# Alloy-disorder scattering from the barrier tail

A two-dimensional electron gas lies against a random alloy barrier A$_x$B$_{1-x}$N and meets the disorder through the tail of its wave function. With the probability $P_b$ in the barrier, decaying with the constant $k_b$, the momentum relaxation rate to second order in the disorder is

$$\frac1\tau=\frac{m\,\Omega\,\Delta V^2\,x(1-x)\,k_bP_b^2}{2\hbar^3}.\tag{1}$$

The comments below fix the symbols, obtain (1) from transition probabilities, and obtain it again from the force that the alloy exerts on a travelling wave.

## Comments on the symbols

**On $m$ and the geometry.** The barrier fills $z<0$ and the channel fills $z>0$. The position in the plane is $\boldsymbol\rho$, and $S$ is the normalisation area. Electrons have charge $-e$ and a parabolic band of mass $m$, the same in both layers. They occupy one subband, with a real envelope $\chi(z)$ normalised by $\int\chi^2dz=1$. A state of in-plane wave vector $\mathbf k$ has kinetic energy $E=\hbar^2k^2/2m$ and velocity $\mathbf v=\hbar\mathbf k/m$.

**On $k_b$ and $P_b$.** The constant $k_b$ belongs to the probability density:

$$\chi^2(z)=P_bk_b\,\mathrm e^{k_bz}\qquad(z<0).\tag{2}$$

The integral of (2) over the barrier is $P_b$, and its value at the interface is $\chi^2(0)=P_bk_b$. The amplitude $\chi$ decays with the constant $\kappa=k_b/2$. Written with $\kappa$, the factor $k_bP_b^2/2$ in (1) becomes $\kappa P_b^2$.

**On $\Omega$ and $\Delta V$.** The volume $\Omega$ is the inverse of the number density of cation sites, so a crystal cell with two cations has the volume $2\Omega$. Replacing one B atom by an A atom changes the potential in the envelope equation by a short-ranged function. Its volume integral is written $\Omega\,\Delta V$, and this defines $\Delta V$. The range is taken to be short compared with $1/k$ and $1/k_b$, so that the change acts as the contact potential $\Omega\,\Delta V\,\delta(\mathbf r-\mathbf R_j)$ at the site $\mathbf R_j=(\boldsymbol\rho_j,z_j)$.

**On "binary-random".** Let $c_j=1$ if site $j$ holds A and $c_j=0$ if it holds B. The $c_j$ are independent, and each equals 1 with probability $x$. Angular brackets denote the average over these arrangements.

**On what scatters.** Split $c_j=x+(c_j-x)$. The first part is the same on every barrier site. Smoothed over the lattice it gives the potential step $x\,\Delta V$, which belongs to the Hamiltonian that determines $\chi$. The second part is the perturbation. Multiplying it by $\chi^2$ and integrating over $z$ gives the potential for motion in the plane:

$$u(\boldsymbol\rho)=\sum_jg_j\,\delta^2(\boldsymbol\rho-\boldsymbol\rho_j),\qquad g_j=\Omega\,\Delta V\,(c_j-x)\,\chi^2(z_j).\tag{3}$$

Each $g_j$ is an energy times an area and has zero mean. Both derivations start from (2) and (3), and neither uses a result of the other.

## First route: golden rule and Boltzmann equation

**The matrix element is a sum of random terms.** Between the plane waves $\mathrm e^{i\mathbf k\cdot\boldsymbol\rho}/\sqrt S$ and $\mathrm e^{i\mathbf k'\cdot\boldsymbol\rho}/\sqrt S$, with $\mathbf q=\mathbf k'-\mathbf k$,

$$M(\mathbf q)=\frac1S\sum_jg_j\,\mathrm e^{-i\mathbf q\cdot\boldsymbol\rho_j},\qquad |M|^2=\frac1{S^2}\sum_{j,l}g_jg_l\,\mathrm e^{-i\mathbf q\cdot(\boldsymbol\rho_j-\boldsymbol\rho_l)}.$$

The mean of $M$ is zero. The transition probability contains $|M|^2$, so the square is taken before the average.

**The factor $x(1-x)$ is a variance.** Since $c_j^2=c_j$, one has $\langle(c_j-x)^2\rangle=x-2x^2+x^2=x(1-x)$. For different sites the average of the product factorises into two zeros. Hence

$$\langle(c_j-x)(c_l-x)\rangle=x(1-x)\,\delta_{jl}.$$

The terms with $j\ne l$ drop out, and the phase factors go with them:

$$\langle|M|^2\rangle=\frac{\Omega^2\Delta V^2x(1-x)}{S^2}\sum_j\chi^4(z_j).$$

This is independent of $\mathbf q$, although the sites lie on a regular lattice.

**One power of $\Omega$ is spent on counting sites.** A slice of thickness $dz$ contains $S\,dz/\Omega$ sites. For an envelope that varies slowly from one cation plane to the next, the sum becomes $(S/\Omega)\int dz$, and

$$\langle|M|^2\rangle=\frac WS,\qquad W=\Omega\,\Delta V^2x(1-x)\int_{-\infty}^0\chi^4dz.\tag{4}$$

The integral stops at the interface because the channel has no random sites.

**The factor $\tfrac12$ comes from the tail.** Squaring (2) doubles the decay constant:

$$\int_{-\infty}^0\chi^4dz=P_b^2k_b^2\int_{-\infty}^0\mathrm e^{2k_bz}dz=\frac{k_bP_b^2}{2}.\tag{5}$$

The layer within a depth $t$ of the interface supplies the fraction $1-\mathrm e^{-2k_bt}$ of this integral. Nine tenths of it therefore come from within $t=(\ln10)/2k_b$.

**The Pauli factors cancel.** The golden rule gives the transition probability per unit time,

$$\Gamma_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac WS\,\delta(E-E'),$$

which is symmetric in the two states. For occupations $f_{\mathbf k}$, gain minus loss is proportional to $f_{\mathbf k'}(1-f_{\mathbf k})-f_{\mathbf k}(1-f_{\mathbf k'})=f_{\mathbf k'}-f_{\mathbf k}$. Write $f=f_0(E)+f_1$, with $f_0$ the Fermi function. To first order in a uniform in-plane field $\boldsymbol{\mathcal E}$, the stationary Boltzmann equation is

$$-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{df_0}{dE}=\sum_{\mathbf k'}\Gamma_{\mathbf k\mathbf k'}\left[f_1(\mathbf k')-f_1(\mathbf k)\right].$$

**The relaxation time follows from this equation.** Try $f_1=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,df_0/dE$. Let $\theta$ be the angle from $\mathbf k$ to $\mathbf k'$. On the circle $E'=E$, the velocity $\mathbf v'$ has the part $\mathbf v\cos\theta$ along $\mathbf v$ and a transverse part proportional to $\sin\theta$, which sums to zero. The trial function therefore solves the equation if

$$\frac1\tau=\sum_{\mathbf k'}\Gamma_{\mathbf k\mathbf k'}\,(1-\cos\theta).$$

**The final states are counted for one spin.** The potential (3) conserves spin, so the sum is $S/(2\pi)^2$ times an integral over $\mathbf k'$, with no spin factor 2. With $k'dk'=(m/\hbar^2)\,dE'$,

$$\frac1\tau=\frac{S}{(2\pi)^2}\,\frac{2\pi W}{\hbar S}\,\frac m{\hbar^2}\int_0^\infty\delta(E-E')\,dE'\int_0^{2\pi}(1-\cos\theta)\,d\theta=\frac{mW}{\hbar^3}.\tag{6}$$

The energy integral is 1 and the angular integral is $2\pi$. Inserting (4) and (5) into (6) gives (1).

**Two consequences of (6).** The cosine integrates to zero, so the total rate of leaving a state, $\sum_{\mathbf k'}\Gamma_{\mathbf k\mathbf k'}$, equals the momentum relaxation rate. Also, $\tau$ does not depend on $E$ and can be taken outside the sum for the drift velocity. Using $\mathbf v\,df_0/dE=\hbar^{-1}\nabla_{\mathbf k}f_0$ and integrating by parts gives

$$\mathbf v_d=\frac{\sum_{\mathbf k}\mathbf v f_1}{\sum_{\mathbf k}f_0}=-\frac{e\tau}{m}\,\boldsymbol{\mathcal E}.$$

The mobility is $\mu=e\tau/m$. At fixed $\chi$, and with one subband occupied, it is independent of temperature.

## Second route: the drag force on a wave

**The plan is a balance of momentum.** A wave passing a site acquires a distorted density, and the potential of the site exerts a force on that density. By Ehrenfest's theorem the mean force is the rate of change of the electron's momentum. The calculation is done in real space for a stationary state.

**One site radiates a cylindrical wave.** The in-plane Schrödinger equation is

$$(\nabla^2+k^2)\,\psi=\frac{2m}{\hbar^2}\,u\,\psi.$$

For the time dependence $\mathrm e^{-iEt/\hbar}$, the outgoing solution of $(\nabla^2+k^2)G=\delta^2(\boldsymbol\rho)$ is

$$G(\rho)=-\frac i4H_0^{(1)}(k\rho)=\frac14\left[Y_0(k\rho)-iJ_0(k\rho)\right].$$

Here $J_0$ and $Y_0$ are the Bessel functions of order zero, and $H_0^{(1)}=J_0+iY_0$. Both solve the homogeneous equation for $\rho>0$. Near the origin $Y_0$ behaves as $(2/\pi)\ln\rho$ plus a constant, so $2\pi\rho\,dG/d\rho\to1$. This confirms the strength and the sign of the source.

**The wave is needed to first order.** Let the electron travel along the in-plane axis $y$, through a patch of alloy of area $S$. Replacing $\psi$ on the right-hand side by the incident wave gives the first Born approximation,

$$\psi=\frac1{\sqrt S}\left[\mathrm e^{iky}+\frac{2m}{\hbar^2}\sum_lg_l\,G(|\boldsymbol\rho-\boldsymbol\rho_l|)\,\mathrm e^{iky_l}\right].$$

To first order in the $g_l$, the density is the incident density plus an interference term:

$$|\psi|^2=\frac1S\left[1+\frac m{\hbar^2}\sum_lg_l\,K(\boldsymbol\rho-\boldsymbol\rho_l)\right],\tag{7}$$

$$K(\boldsymbol\rho)=4\,\mathrm{Re}\left[\mathrm e^{-iky}G(\rho)\right]=Y_0(k\rho)\cos ky-J_0(k\rho)\sin ky.$$

The first term of $K$ is even under $\boldsymbol\rho\to-\boldsymbol\rho$ and the second is odd. For a repulsive site, $g_l>0$, the odd term raises the density just upstream and lowers it just downstream.

**The force starts at second order.** The force on the electron along $y$ is

$$D=-\int|\psi|^2\,\partial_yu\;d^2\rho=\int u\,\partial_y|\psi|^2\,d^2\rho.$$

The uniform part of (7) has no gradient. The interference part gives

$$D=\frac m{\hbar^2S}\sum_{j,l}g_jg_l\,(\partial_yK)(\boldsymbol\rho_j-\boldsymbol\rho_l).$$

A term with $j\ne l$ is the force of site $j$ on the ripple made by site $l$. Its average vanishes, because the two strengths are independent and have zero mean. What remains is the force of each site on its own ripple.

**The singularity of $Y_0$ exerts no force.** Give the site a narrow normalised profile $s(\boldsymbol\rho)$ in place of the delta function. Its own term then contains

$$\iint s(\boldsymbol\rho)\,s(\boldsymbol\rho')\,(\partial_yK)(\boldsymbol\rho-\boldsymbol\rho')\,d^2\rho\,d^2\rho'.$$

The gradient of the even part of $K$ grows as $1/\rho$, which is integrable in the plane. It changes sign when $\boldsymbol\rho$ and $\boldsymbol\rho'$ are exchanged, while the product of the profiles does not, so its integral is zero. The odd part is smooth, and as the profile shrinks it contributes its slope at the origin:

$$\partial_y\left[-J_0(k\rho)\sin ky\right]_{\boldsymbol\rho=0}=-k.$$

A site of strength $g$ thus exerts the force

$$D_1=-\hbar k\,\frac{mg^2}{\hbar^3S}.\tag{8}$$

It opposes the motion for either sign of $g$.

**Both kinds of cation contribute.** Measured from the mean alloy, an A atom at height $z$ has the strength $g_A=(1-x)\,\Omega\,\Delta V\chi^2$, and a B atom has $g_B=-x\,\Omega\,\Delta V\chi^2$. A slice $dz$ holds on average $xS\,dz/\Omega$ atoms of A and $(1-x)S\,dz/\Omega$ atoms of B. Adding their forces (8),

$$d\langle D\rangle=-\hbar k\,\frac{m\,\Omega\,\Delta V^2}{\hbar^3}\left[x(1-x)^2+(1-x)x^2\right]\chi^4\,dz.$$

The bracket equals $x(1-x)$. The A atoms supply the fraction $1-x$ of the drag and the B atoms the fraction $x$, so the minority species supplies the larger share.

**The slices are summed by their probability.** Let $p(z)=P_b\mathrm e^{k_bz}$ be the probability of lying deeper in the barrier than $z$. By (2), $dp=\chi^2dz$ and $\chi^2=k_bp$. Thus $\chi^4dz=k_bp\,dp$, and $p$ runs from 0 to $P_b$:

$$\langle D\rangle=-\hbar k\,\frac{m\,\Omega\,\Delta V^2x(1-x)}{\hbar^3}\int_0^{P_b}k_bp\,dp=-\hbar k\,\frac{m\,\Omega\,\Delta V^2x(1-x)\,k_bP_b^2}{2\hbar^3}.\tag{9}$$

The mean transverse force is zero, since the odd part of $K$ has no transverse slope at the origin. The force therefore has the form $-\hbar\mathbf k/\tau$, and its coefficient is (1).

**From one wave to the gas.** Independent electrons in a static potential evolve by one unitary operator, which keeps orthogonal states orthogonal. The exclusion principle is then satisfied throughout, and the forces on the occupied states add. The coefficient in (9) is the same for every $\mathbf k$, so the total momentum $\boldsymbol\Pi$ of $N$ electrons obeys

$$\frac{d\boldsymbol\Pi}{dt}=-Ne\,\boldsymbol{\mathcal E}-\frac{\boldsymbol\Pi}{\tau},$$

whatever the occupations are. In the steady state $\mathbf v_d=\boldsymbol\Pi/Nm=-e\tau\boldsymbol{\mathcal E}/m$, and again $\mu=e\tau/m$.

**The outgoing current checks (8).** Apart from a constant phase, the wave scattered by one site is $\psi_s=a\,(Y_0-iJ_0)$, with $a=mg/(2\hbar^2\sqrt S)$. Its radial current density is $(\hbar/m)\,\mathrm{Im}(\psi_s^*\,\partial_\rho\psi_s)$. The Wronskian $J_0\,\partial_\rho Y_0-Y_0\,\partial_\rho J_0=2/\pi\rho$ gives the current through a circle of any radius as

$$\frac{4\hbar a^2}{m}=\frac{mg^2}{\hbar^3S}.$$

This wave is isotropic and carries away no net momentum. Each scattered electron therefore loses $\hbar k$ on average, and $-\hbar k$ times the current reproduces (8).

## Comments on the size of $P_b$ and $k_b$

**A model well fixes both.** Take an Al$_x$Ga$_{1-x}$N/GaN gas with $x$ = 0.10 and sheet density $n$ = 3.0 × 10¹² cm$^{-2}$, at zero temperature. Model the confining potential as $V=V_0=x\,\Delta V$ for $z<0$ and $V=eFz$ for $z>0$. By Gauss's law, a field that vanishes deep in the channel changes by $en/\epsilon_r\epsilon_0$ across the gas. For the uniform field $F$ of the model take the mean of the values on the two sides, $F=en/2\epsilon_r\epsilon_0$.

The channel solution is the Airy function $\mathrm{Ai}(z/\ell-\eta)$, where $\ell=(\hbar^2/2meF)^{1/3}$ and the subband energy is $\eta\,eF\ell$. The barrier solution is an exponential, as (2) requires. Continuity of $\chi'/\chi$ gives

$$\frac{\mathrm{Ai}'(-\eta)}{\mathrm{Ai}(-\eta)}=\sqrt{\frac{V_0}{eF\ell}-\eta}=\frac{k_b\ell}{2}.\tag{10}$$

The lowest root gives the subband energy $E_0$ and the constant $k_b$. The next root gives the energy $E_1$ of the second subband.

**$P_b$ needs no normalisation integral.** Multiply the equation $-(\hbar^2/2m)\chi''+V\chi=E_0\chi$ by $\chi'$ and integrate over $z$. The terms in $\chi'\chi''$ and $\chi\chi'$ are total derivatives, and an integration by parts leaves $\int\chi^2V'dz=0$. The derivative $V'$ consists of $-V_0\,\delta(z)$ at the step and $eF$ in the channel. Hence $V_0\chi^2(0)=eF(1-P_b)$, and with $\chi^2(0)=P_bk_b$,

$$P_b=\frac{eF}{eF+V_0k_b}.\tag{11}$$

**The numbers belong to the model.** Assume $m$ = 0.2 electron masses, $\Delta V$ = 2 eV and $\Omega$ = 0.023 nm$^3$. For $\epsilon_r$ use 10.4, the compiled static dielectric constant of GaN along $c$ (Ioffe Institute, listed for room temperature and used unchanged). Then $F$ = 0.0261 V/nm and $\ell$ = 1.94 nm. With two spin states, the Fermi energy above the subband edge is $E_F=\pi\hbar^2n/m$ = 35.9 meV. The table gives the results of (10), (11) and (1), together with those for a second composition at the same density.

| Quantity | $x$ = 0.10 | $x$ = 0.20 |
|---|---|---|
| $V_0$ (meV) | 200 | 400 |
| $E_0$ (meV) | 90.8 | 99.6 |
| $E_1-E_0$ (meV) | 83.9 | 87.6 |
| $k_b$ (nm$^{-1}$) | 1.51 | 2.51 |
| $P_b$ | 0.0793 | 0.0253 |
| $\tau$ (ps) | 6.36 | 21.2 |
| $\mu$ (cm$^2$/V s) | 5.59 × 10⁴ | 1.86 × 10⁵ |

In both cases $E_F<E_1-E_0$, so one subband is occupied and elastic scattering cannot reach the second. For $x$ = 0.10, nine tenths of the rate arise within 0.760 nm of the interface.

**More aluminium gives less scattering here.** Substituting $P_b=eF(1-P_b)/V_0k_b$ and $V_0=x\,\Delta V$ into (1) gives

$$\frac1\tau=\frac{m\,\Omega\,(eF)^2}{2\hbar^3}\,\frac{1-x}{x}\,\frac{(1-P_b)^2}{k_b}.\tag{12}$$

The explicit factor $\Delta V^2$ has cancelled, because the potential that scatters the electron also keeps it out of the barrier. It still acts through $k_b$ and $P_b$. From the first column to the second, $x(1-x)$ grows by a factor of 1.78, but $k_bP_b^2$ falls by a factor of 5.92. The rate drops to 0.30 of its value.

The rate $1/\tau$ and its factors $x(1-x)$ and $k_bP_b^2$, each divided by its value at $x$ = 0.10, are plotted against $x$ on a logarithmic scale, at fixed $n$ = 3.0 × 10¹² cm$^{-2}$ and $\Delta V$ = 2 eV. Equations (10) and (11) are solved anew at each composition. Over the whole range the tail factor falls faster than the variance grows, so the rate decreases steadily.

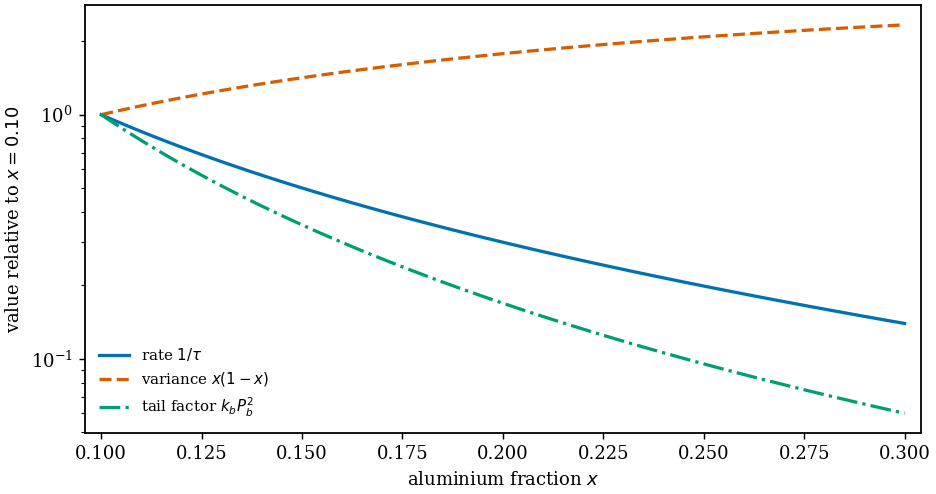

## What each route assumes

**Both: the electrons.** They are independent, move in one parabolic subband and feel the static potential (3) without screening. The envelope $\chi$ is that of the mean alloy and is held fixed, so the disorder does not mix in other subbands. The rate is taken to second order in the $g_j$.

**Both: independent sites.** This premise removes the cross terms of $|M|^2$ in the first route and the forces between different sites in the second. Suppose instead that the sites form independent groups of $\nu$, each filled with one species and small compared with $1/k$ and $1/k_b$. A group then acts as one site of volume $\nu\Omega$, and (1) is multiplied by $\nu$ at the same $x$.

**Both: the tail and the continuum of sites.** The barrier is semi-infinite and of uniform mean composition, and its tail has the form (2). The sum over sites was replaced by an integral, which presumes $k_bd\ll1$ for cation planes of spacing $d$. The sum can also be done as it stands. Place the planes at $z=-(r+\tfrac12)d$, with $r=0,1,2,\dots$, each holding $Sd/\Omega$ sites. The geometric series gives

$$d\sum_{r=0}^\infty P_b^2k_b^2\,\mathrm e^{-(2r+1)k_bd}=\frac{k_bP_b^2}{2}\,\frac{k_bd}{\sinh k_bd}.$$

The last fraction multiplies (1). For an assumed spacing $d$ = 0.26 nm it equals 0.975 in the model with $x$ = 0.10.

**The first route alone.** The area is large enough for the final states to form a continuum, and $|M|^2$ may be replaced by its average. The golden rule is applied over a time that is long compared with $\hbar/E$ and short compared with $\tau$, which requires $E\tau/\hbar\gg1$. The gas is described by occupations that obey the Boltzmann equation, with no phase memory between collisions, and the response is linear in the field. In return this route gives the distribution $f_1$ as well as the drift velocity.

**The second route alone.** The scattered waves are outgoing, and the wave that reaches each site is the undepleted incident wave. The side $L$ of the patch must therefore satisfy $1/k\ll L\ll v\tau$, and the mean forces of different patches are added. The gas is a mixture of such waves, and the weak driving field is taken to leave the force (9) unchanged. No density of states and no kinetic equation for the occupations are used. The momentum balance closes because the coefficient in (9) is independent of $k$.

**The two windows are one condition.** A patch with $1/k\ll L\ll v\tau$ exists if $kv\tau\gg1$, and $kv\tau=2E\tau/\hbar$. The window of lengths in the second route is thus the window of times in the first. At the Fermi energy of the model with $x$ = 0.10, $2E_F\tau/\hbar$ = 693, so this condition is met.